# A micropipe wall on its way outward

A hollow screw dislocation in 4H-SiC, Burgers length 8 nm, sits at 1900 K in slightly undersaturated vapour. We follow its wall from a radius of 40 nm to 500 nm. The energies come from linear elasticity with a constant wall energy and rough material values. The hole stays round, the crystal does not slip, and the dislocation is not allowed to split, although splitting could lower the energy further.

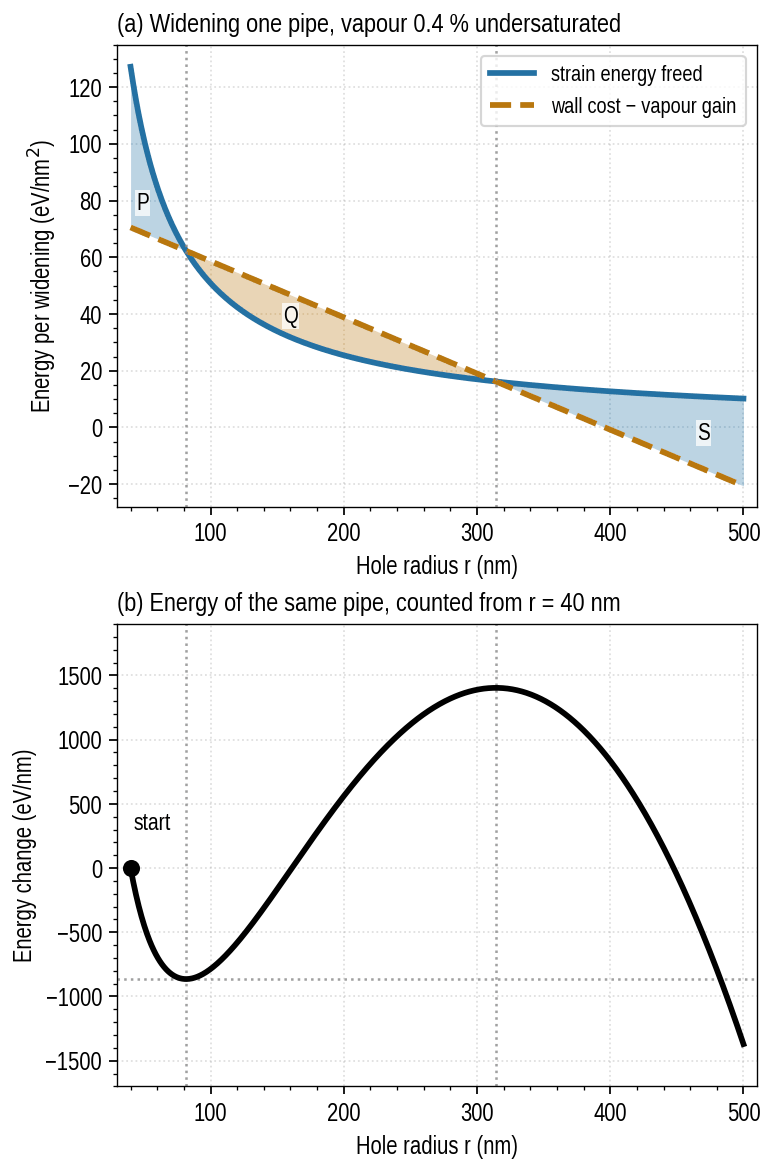

**Left edge of (a), above P.** The wall starts here. The vertical gap between the curves, roughly 57 eV/nm², is the net energy released per nanometre of widening and per nanometre of pipe length. It is also the steepness of the descent from the black dot in (b).

**First crossing in (a).** The wall comes to rest. Strain release falls as $1/r$ and cuts the dashed line from above, so a small displacement either way is reversed.

**The letter Q.** Between the two crossings the wall has to be pushed outward, and here it is partway through that climb. Follow the letter straight down to (b): the energy is back at its starting value. The part of the orange area swept since the first crossing therefore equals the whole of P.

**Summit in (b).** Measured from the valley, the climb is about 2260 eV per nanometre of length. With $kT = 0.164$ eV, that is some 14,000 $kT$ for each nanometre of pipe widened uniformly. A local bulge would follow another path, whose barrier this curve does not give.

**Dashed line at zero in (a).** Here the vapour gain alone pays for new wall. Call this radius $r_0 = G/|g|$, with $G$ the wall energy per area and $|g|$ the vapour gain per volume. It is the critical radius of an empty cylinder with no dislocation. Now read the radii of the two crossings, $r_1$ and $r_2$, and add them: the sum is $r_0$. Both crossings solve

$$r^2 - r_0 r + r_0 r_F = 0,$$

where $r_F$ is the pipe's equilibrium radius in saturated vapour. Thus $r_2 = r_0 - r_1$: the dislocation brings the point of no return inward by exactly the radius at which the pipe can rest. The product of the roots gives $r_F = r_1 r_2/r_0$, so three readings from this undersaturated case recover the saturated radius, about 65 nm.

**Right end of (b), at the horizontal dotted line.** Past the summit the wall runs downhill unaided, yet for a long stretch the pipe still has more energy than it had in the valley. The debt is cleared only where the black curve meets the dotted line. Up to that radius, the blue area swept in S equals all of Q.